## Appendix: Eisenstein sums and the conductivity of a perforated silicon membrane

### A.1 Data and model

Six membranes cut from one silicon film are pierced by circular holes of nominal radius $r$, on a square or hexagonal lattice of pitch $a$ = 2000 nm. The effective conductivity $K$ is the heat flux averaged over the full cross-section, holes included, divided by the mean temperature gradient. The following readings are made up for this exercise and rounded as data are.

| Sample | Lattice | $r$ (nm) | $K$ (W/(m K)) |
|---|---|---|---|
| 1 | square | 300 | 80.6 |
| 2 | square | 600 | 48.8 |
| 3 | square | 800 | 26.4 |
| 4 | hexagonal | 300 | 77.3 |
| 5 | hexagonal | 600 | 44.4 |
| 6 | hexagonal | 800 | 20.6 |

Each $K$ has a relative standard error $\sigma_K$ = 1 % and each $r$ a standard error $\sigma_r$ = 2 nm. These errors are independent, and the pitch is taken as error-free.

The model assumes steady two-dimensional Fourier conduction in an unbounded array, with adiabatic faces and a constant, isotropic film conductivity $k$. Each hole has an insulating rim of width $\delta$, common to all samples. The unknowns are $k$ and $\delta$.

With lengths in units of $a$ and $z=x+iy$, the insulating discs have radius $\rho=(r+\delta)/a<1/2$. Their centres $w$ are the integer combinations of $1$ and $\tau$, where $\tau=i$ (square) or $\tau=e^{i\pi/3}$ (hexagonal). The cell area is $S=\operatorname{Im}\tau$, and the insulating fraction is $f=\pi\rho^2/S$.

### A.2 The Weierstrass equation

Let a prime on a sum exclude $w=0$. The Eisenstein sums $G_n=\sum' w^{-n}$ converge absolutely for $n\ge3$ and vanish for odd $n$. The Weierstrass function is even and doubly periodic, with double poles at the lattice points. Its definition and its expansion for $0<|z|<1$ are

$$\wp(z)=\frac1{z^2}+{\sum_w}'\left[\frac1{(z-w)^2}-\frac1{w^2}\right]=\frac1{z^2}+\sum_{j\ge2}c_jz^{2j-2},\qquad c_j=(2j-1)G_{2j}.$$

It follows that

$$\wp'^2=4z^{-6}-24G_4z^{-2}-80G_6+O(z^2),\qquad \wp^3=z^{-6}+9G_4z^{-2}+15G_6+O(z^2).$$

The combination $\wp'^2-4\wp^3+60G_4\wp+140G_6$ is therefore doubly periodic, free of poles and zero at the origin. Being entire and bounded, it is constant by Liouville's theorem, so

$$\wp'^2=4\wp^3-g_2\wp-g_3,\qquad g_2=60G_4,\quad g_3=140G_6. \tag{A1}$$

Differentiation gives $\wp''=6\wp^2-g_2/2$. Comparing coefficients of $z^{2j-4}$ yields

$$c_j=\frac{3}{(2j+1)(j-3)}\sum_{l=2}^{j-2}c_lc_{j-l},\qquad j\ge4. \tag{A2}$$

Thus $G_4$ and $G_6$ fix all higher sums, beginning with

$$G_8=\frac37G_4^2,\qquad G_{10}=\frac5{11}G_4G_6,\qquad G_{12}=\frac{18G_4^3+25G_6^2}{143}.$$

### A.3 The two lattices

Multiplication by $\tau$ maps each lattice onto itself. Hence $G_n$ vanishes unless $n$ is a multiple of 4 (square) or 6 (hexagonal). Reflection symmetry makes the sums real.

The first surviving sum is positive. The nearest neighbours contribute 4 or 6, respectively, while the moduli of the other terms, collected in square or hexagonal shells, total at most $1+8\sum_{j\ge2}j^{-3}<3$ or $6(4/3)^3\sum_{j\ge2}j^{-5}<1$.

Having one triple pole per cell, $\wp'$ has three zeros, and oddness places them at the half-periods. Along $0<z\le1/2$, therefore, $\wp$ falls monotonically from $+\infty$ to $e_1$, the largest real root of the cubic in (A1). This gives $g_2=4e_1^2$ (square) or $g_3=4e_1^3$ (hexagonal). Separating variables and substituting $t=(e_1/p)^2$ or $t=(e_1/p)^3$ produces Euler beta functions:

$$\frac12=\int_{e_1}^\infty\frac{dp}{\sqrt{4p^3-g_2p-g_3}}=\frac{B(\frac14,\frac12)}{4\sqrt{e_1}}\quad\text{or}\quad\frac{B(\frac16,\frac12)}{6\sqrt{e_1}}.$$

Solving for $e_1$ and using the reflection and duplication formulas of the gamma function gives

$$G_4^{\rm sq}=\frac{\Gamma(1/4)^8}{960\pi^2},\qquad G_6^{\rm hex}=\frac{\Gamma(1/3)^{18}}{140\,(2\pi)^6}. \tag{A3}$$

For the square lattice, $G_4$ = 3.1512, $G_8$ = 4.2558 and $G_{12}$ = 3.9388. For the hexagonal lattice, $G_6$ = 5.8630 and $G_{12}$ = 6.0096.

### A.4 Effective conductivity

Let $\zeta$ be the odd function with $\zeta'=-\wp$. The increment $\zeta(z+w)-\zeta(z)$ is independent of $z$ and additive in $w$, so it has the form $\alpha w+\beta\bar w$. The symmetry $\zeta(\tau z)=\zeta(z)/\tau$ forces $\alpha=0$, and the residue theorem applied to one cell gives $\beta=\pi/S$.

Put $Z_1=\zeta$ and, for odd $n\ge3$, introduce the periodic functions $Z_n=\sum_w(z-w)^{-n}$. With the convention $G_2=0$,

$$Z_n=z^{-n}-\sum_{m\ \rm odd}\binom{n+m-1}{m}G_{n+m}z^m.$$

For a mean gradient along $x$, the harmonic temperature field, measured from a suitable zero, is odd in $x$ and even in $y$. It is then $\operatorname{Re}\Phi$, where $\Phi=Az+\sum_{n\ \rm odd}b_nZ_n$ has real coefficients. By the Cauchy–Riemann equations, $-k\operatorname{Im}\Phi$ is the stream function of the heat flux, so $\operatorname{Im}\Phi$ must be constant on $|z|=\rho$. The coefficient of $z^m$ in $\Phi$ must accordingly equal $b_m\rho^{-2m}$:

$$b_m\rho^{-2m}+\sum_{n\ \rm odd}\binom{n+m-1}{m}G_{n+m}b_n=A\,\delta_{m1}, \tag{A4}$$

with $\delta_{m1}$ the Kronecker symbol.

Over a lattice vector, $\Phi$ increases by $Aw+\pi b_1\bar w/S$. The real part gives the mean gradient $A+\pi b_1/S$, and the imaginary part gives the mean flux $-k(A-\pi b_1/S)$. With $D=A\rho^2/b_1$,

$$\kappa\equiv\frac Kk=\frac{D-f}{D+f}. \tag{A5}$$

The first iteration of (A4) gives $b_m=-\rho^{2m}G_{m+1}b_1$ for $m\ge3$, each of which contributes $-mG_{m+1}^2\rho^{2m+2}$ to $D$. Through order $\rho^{24}$ there is one further term. It arises on the square lattice from the coupling $b_3\to b_5\to b_3$ and carries the factor $3\cdot35\cdot21$. Thus

$$\begin{aligned}D_{\rm sq}&=1-3G_4^2\rho^8-7G_8^2\rho^{16}-\left(11G_{12}^2+3\cdot35\cdot21\,G_4^2G_8^2\right)\rho^{24}+O(\rho^{32}),\\ D_{\rm hex}&=1-5G_6^2\rho^{12}-11G_{12}^2\rho^{24}+O(\rho^{36}).\end{aligned} \tag{A6}$$

The fit uses the terms displayed.

### A.5 Inversion and propagation of errors

With conductivities expressed in W/(m K), each sample supplies an estimate $Y_i(\delta)=\ln(K_i/\kappa_i)$ of $\ln k$. By (A5), its sensitivity to the rim width is

$$s_i=\frac{\partial Y_i}{\partial\delta}=\left.\frac{2f\,(2D-\rho\,dD/d\rho)}{a\rho\,(D^2-f^2)}\right|_i.$$

Let angle brackets denote the mean over the six samples. Minimising $\sum_i(Y_i-\ln k)^2$ gives

$$\sum_i\left(s_i-\langle s\rangle\right)Y_i=0,\qquad \ln k=\langle Y\rangle. \tag{A7}$$

The first equation determines $\delta$, and the second then gives $k$.

To first order, errors in the data change $Y_i$ by $\epsilon_i+s_i\,d\delta$, where $\epsilon_i=dK_i/K_i+s_i\,dr_i$ has variance $v_i=\sigma_K^2+s_i^2\sigma_r^2$. For error-free data obeying the model, all $Y_i$ are equal. The variations of $s_i-\langle s\rangle$, which sum to zero, then drop out of the linearised form of (A7), leaving

$$d\delta=-\sum_iu_i\epsilon_i,\qquad \frac{dk}k=\sum_ih_i\epsilon_i,$$

$$u_i=\frac{s_i-\langle s\rangle}{\sum_l\left(s_l-\langle s\rangle\right)^2},\qquad h_i=\frac16-\langle s\rangle u_i.$$

Separating the two parameters thus requires samples of different sensitivity. For independent errors,

$$\sigma_\delta^2=\sum_iu_i^2v_i,\qquad \frac{\sigma_k^2}{k^2}=\sum_ih_i^2v_i,\qquad \operatorname{cov}(\delta,\ln k)=-\sum_iu_ih_iv_i. \tag{A8}$$

The weights obey $\sum u_i=\sum h_is_i=0$ and $\sum h_i=\sum u_is_i=1$. A common scale error in the $K_i$ therefore passes into $k$ and leaves $\delta$ unchanged. A common offset in the radii shifts $\delta$ by the opposite amount and leaves $k$ unchanged.

### A.6 Inferred parameters

Solving (A7) and evaluating (A8) at the solution gives

$k$ = (96.3 ± 0.9) W/(m K), $\quad\delta$ = (41.2 ± 3.3) nm,

with correlation coefficient 0.86. The model's film conductivity is 0.74 times the compiled value for bulk silicon, 130 W/(m K) (Ioffe Institute). Every residual $Y_i-\ln k$ is smaller in magnitude than the corresponding data error $\sqrt{v_i}$:

| Sample | $f$ | $\kappa$ | $as_i$ | Residual (%) | $\sqrt{v_i}$ (%) |
|---|---|---|---|---|---|
| 1 | 0.0914 | 0.832 | 2.16 | 0.54 | 1.02 |
| 2 | 0.323 | 0.511 | 4.58 | -0.76 | 1.10 |
| 3 | 0.556 | 0.272 | 9.13 | 0.91 | 1.35 |
| 4 | 0.106 | 0.809 | 2.50 | -0.79 | 1.03 |
| 5 | 0.373 | 0.457 | 5.41 | 0.94 | 1.14 |
| 6 | 0.642 | 0.216 | 10.8 | -0.84 | 1.48 |

For samples 3 and 6, which have the largest holes, solving (A4) directly for $m,n\le11$, with the higher sums taken from (A2), changes $\kappa$ by relative amounts of 5.5 × 10⁻⁵ and 6.1 × 10⁻⁵. Both are below a tenth of $\sigma_K$.

Omitting the lattice sums altogether, by setting $D=1$, gives instead $k$ = 97.1 W/(m K) and $\delta$ = 48.1 nm. The terms in (A6) lower $\kappa$ at fixed radius, and the fit without them overestimates the rim width by 2.1 standard errors.

The plot below shows $\kappa$ from (A5) and (A6) against the insulating fraction $f$ for both lattices, together with the curve for $D=1$ and the six readings $K_i/k$, placed using the fitted $k$ = 96.3 W/(m K) and $\delta$ = 41.2 nm. The three curves nearly coincide at small $f$. As the holes grow, the square lattice falls visibly below the curve for $D=1$, while the hexagonal lattice, whose first correction to $D$ is of order $\rho^{12}$ rather than $\rho^8$, stays close to it.

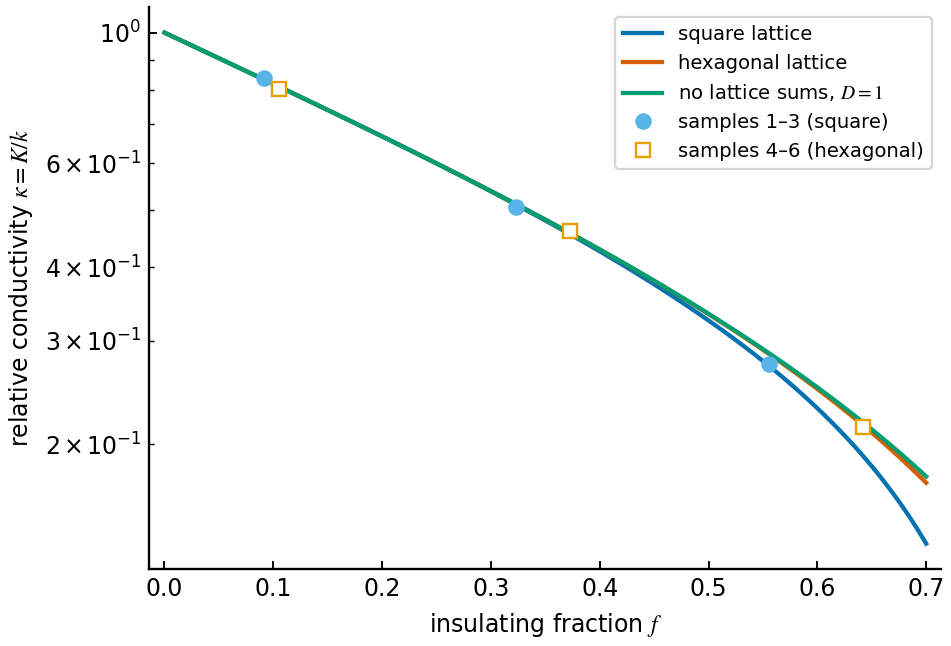

